WKB tunnelling probability: a wrong attempt and its repair

1. Conventions and model

A particle of mass m and energy E obeys −(ħ²/2m)ψ″ + Vψ = Eψ and arrives from the left. V > E between the turning points a < b, and V < E outside them. Define

k = √(2m(E − V))/ħ outside,  κ = √(2m(V − E))/ħ inside,

θ = ∫ κ dx from a to b.  (1)

The current is j = (ħ/m) Im(ψ*ψ′). The tunnelling probability P is the transmitted current divided by the incident current.

Setting: the vacuum gap of a scanning tunnelling microscope (STM) over Au(111). Take an electron at the Fermi level, with the free-electron mass, at normal incidence and vanishing bias. The work function is φ = 5.33 eV (compiled value, Patra 2017); the tip is assumed to have the same. Assume a flat top at height φ above E, with a linear ramp on each side that continues downward past the turning point:

V − E = φ min[1, (d/2 − |x|)/s].

The turning points are at ±d/2, and the flat top has width L = d − 2s. Assume a gap d = 0.8 nm and a ramp width s = 0.2 nm. All probabilities below belong to this model.

On the flat top κ = κ₀ = √(2mφ)/ħ = 11.8 nm⁻¹. Each ramp adds (2/3)κ₀s to the integral (1), so

θ = κ₀L + (4/3)κ₀s = κ₀(d − 2s/3) = 7.89.  (2)

2. The attempt (WRONG)

(W1) Under the barrier, take the WKB wave that decays to the right: ψ ∝ κ^(−1/2) exp(−∫κ dx), integrated from a to x.

(W2) Between a and b the exponential falls by exp(−θ). The transmitted wave is therefore smaller than the incident wave by this factor.

(W3) The tunnelling probability is this factor: P_wrong = exp(−θ).

(W4) With (2), the gap transmits with probability P_wrong = 3.76 × 10⁻⁴, and ln P_wrong falls with gap width at the rate κ₀. Both claims are wrong.

3. The symptom

The model can be solved without the WKB approximation, so (W4) can be checked.

The Airy functions Ai and Bi solve y″ = zy, with Ai Bi′ − Ai′ Bi = 1/π. Put ζ = (2/3)|z|^(3/2). To leading order,

z → +∞:  Ai ≈ exp(−ζ)/(2√π z^(1/4)),  Bi ≈ exp(ζ)/(√π z^(1/4));
z → −∞:  Ai ≈ sin(ζ + π/4)/(√π |z|^(1/4)),  Bi ≈ cos(ζ + π/4)/(√π |z|^(1/4)).  (3)

On either ramp, set z = (d/2 − |x|)/ℓ with ℓ = (s/κ₀²)^(1/3). The Schrödinger equation becomes the Airy equation. By (3), w = Bi + i Ai is a wave travelling away from the barrier. By the Wronskian it carries a current of magnitude ħ/(πmℓ), and w* carries the same current toward the barrier. So take

left ramp: ψ = w* + r w;  right ramp: ψ = t w.

The ramps meet the flat top at z₀ = s/ℓ = (κ₀s)^(2/3), and κ₀ℓ = √z₀. Write u = w(z₀), v = w′(z₀)/√z₀ and X = κ₀L. At the right edge of the top, ψ = tu and ψ′ = −κ₀tv. Carry these values across the top and match at the left edge:

u* + ru = t(u cosh X + v sinh X),
v* + rv = −t(u sinh X + v cosh X).

Eliminate r, using u*v − uv* = −2i/(π√z₀):

t = −4i / {π√z₀ [(u + v)² exp(X) − (u − v)² exp(−X)]}.  (4)

The current ratio is P_Airy = |t|² = 1.48 × 10⁻⁷. The attempt gave 3.76 × 10⁻⁴.

A missing constant prefactor cannot explain this, because the slope is wrong too. For large X, (4) gives P_Airy ∝ exp(−2κ₀L). Thus ln P falls with gap width at the rate 2κ₀ = 23.7 nm⁻¹, twice the rate in (W4). A factor of 2 in the logarithm points to a missing square.

4. The faulty line

The fault is (W3). For a WKB wave ψ = C k^(−1/2) exp(±i∫k dx), the definition of the current gives

j = ±(ħ/m)|C|².  (5)

The current is quadratic in the amplitude C. The factor exp(−θ) in (W2) is a ratio of amplitudes, and (W3) uses it as a ratio of currents.

5. The mended derivation

Premises:
(i) Each turning point is linear: V has a nonzero slope of magnitude g there, and is close to its tangent over many lengths ℓ = (ħ²/2mg)^(1/3).
(ii) The turning points are isolated: their Airy regions do not overlap, and θ ≫ 1.
(iii) Away from them the WKB conditions |k′| ≪ k² and |κ′| ≪ κ² hold.

Near a turning point, let z be the distance into the barrier in units of ℓ. Then k or κ equals √|z|/ℓ, and its integral from the turning point equals ζ. Call this positive integral S on the allowed side and σ on the barrier side. The forms (3) become the connection formulas

κ^(−1/2) exp(−σ) ↔ 2k^(−1/2) sin(S + π/4),  (6a)
κ^(−1/2) exp(σ) ↔ k^(−1/2) cos(S + π/4).  (6b)

A subscript a or b names the turning point from which S or σ is measured.

Step 1. For x > b take an outgoing wave of unit amplitude:

ψ = k^(−1/2) exp[i(S_b + π/4)].

Step 2. Split it into cosine and sine, and apply (6) at b:

ψ = κ^(−1/2) [exp(σ_b) + (i/2) exp(−σ_b)].

Step 3. Inside the barrier σ_a + σ_b = θ, so

ψ = κ^(−1/2) [exp(θ) exp(−σ_a) + (i/2) exp(−θ) exp(σ_a)].

Step 4. Apply (6) at a, with χ = S_a + π/4. For x < a,

ψ = k^(−1/2) [2 exp(θ) sin χ + (i/2) exp(−θ) cos χ]
 = k^(−1/2) [iA exp(−iχ) − iB exp(iχ)],

A = exp(θ) + exp(−θ)/4,  B = exp(θ) − exp(−θ)/4.

S_a decreases as x increases, so exp(−iχ) travels to the right. A is the modulus of the incident amplitude and B that of the reflected one.

Step 5. By (5), the incident, reflected and transmitted currents are in the ratio A² : B² : 1. Since A² − B² = 1, current is conserved. Hence P = 1/A², and to leading order for θ ≫ 1,

P = exp(−2θ),  θ = (1/ħ) ∫ √(2m(V − E)) dx from a to b.  (7)

The amplitude ratio is 1/A ≈ exp(−θ), which confirms (W2).

Three consequences follow.

Parabola. For V = V₀ − mω²x²/2 the turning points are ±x₀, with x₀² = 2(V₀ − E)/(mω²). Then κ = (mω/ħ)√(x₀² − x²), and the area of a half disc gives

θ = πmωx₀²/(2ħ) = π(V₀ − E)/(ħω).

Triangle. For V − E = φ − eFx on 0 < x < φ/(eF), with elementary charge e and field F,

2θ = 4√(2m) φ^(3/2)/(3ħeF).

An abrupt wall at x = 0 violates (i), so for that barrier this gives the exponent without fixing the prefactor. Each ramp of the gap model contributes such a term, with eF = φ/s.

Mass. At fixed V(x) and E, (1) gives θ ∝ √m. The slip is therefore equivalent to using m/4 in place of m.

6. Size of the error in the gap

The attempt overestimates (7) by the factor P_wrong/P = exp(θ). For three assumed gaps with the same ramps:

d (nm) | θ | exp(−θ), wrong | exp(−2θ) | P_Airy | exp(θ)
0.6 | 5.52 | 0.00401 | 1.61 × 10⁻⁵ | 1.68 × 10⁻⁵ | 250
0.8 | 7.89 | 3.76 × 10⁻⁴ | 1.42 × 10⁻⁷ | 1.48 × 10⁻⁷ | 2660
1.0 | 10.3 | 3.53 × 10⁻⁵ | 1.25 × 10⁻⁹ | 1.30 × 10⁻⁹ | 2.83 × 10⁴

The ramps end in corners at z₀ = 1.78 lengths ℓ from the turning points, so (7) is checked here against (4) instead of relying on (i) and (iii). At d = 0.8 nm, P_Airy/exp(−2θ) = 1.05. At all three gaps the two agree to better than a tenth. At d = 0.8 nm the wrong result exceeds P_Airy by a factor of 2540.

Distance dependence. Widening the gap by Δd = 0.1 nm divides P by exp(2κ₀Δd) = 10.6. The attempt predicts exp(κ₀Δd) = 3.26.

Barrier height. Let β = −∂(ln P)/∂d at fixed s. Equations (2) and (7) give β = 2κ₀, so

φ = ħ²β²/(8m).

The slope of ln P_Airy between the two wider gaps is β = 23.7 nm⁻¹, which returns φ = 5.33 eV, the height put in. The attempt would read the same slope as κ₀ and infer ħ²β²/(2m) = 21.3 eV, four times the work function of Au(111).

The attempt exp(−θ) and the mended result exp(−2θ) are compared with the exact P_Airy as functions of the gap width d, at fixed φ = 5.33 eV and s = 0.2 nm. On the logarithmic axis the mended result and P_Airy nearly coincide, and ln P falls at the rate 2κ₀ = 23.7 nm⁻¹. The attempt lies above them with half the slope, so the factor by which it is wrong grows as the gap widens.

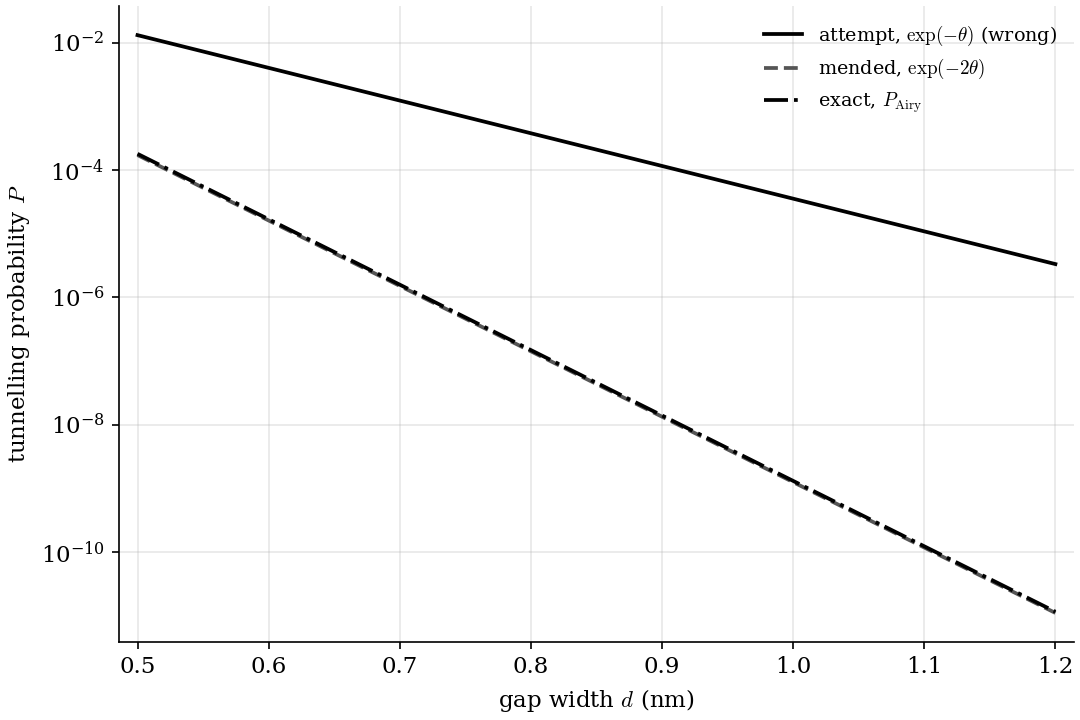

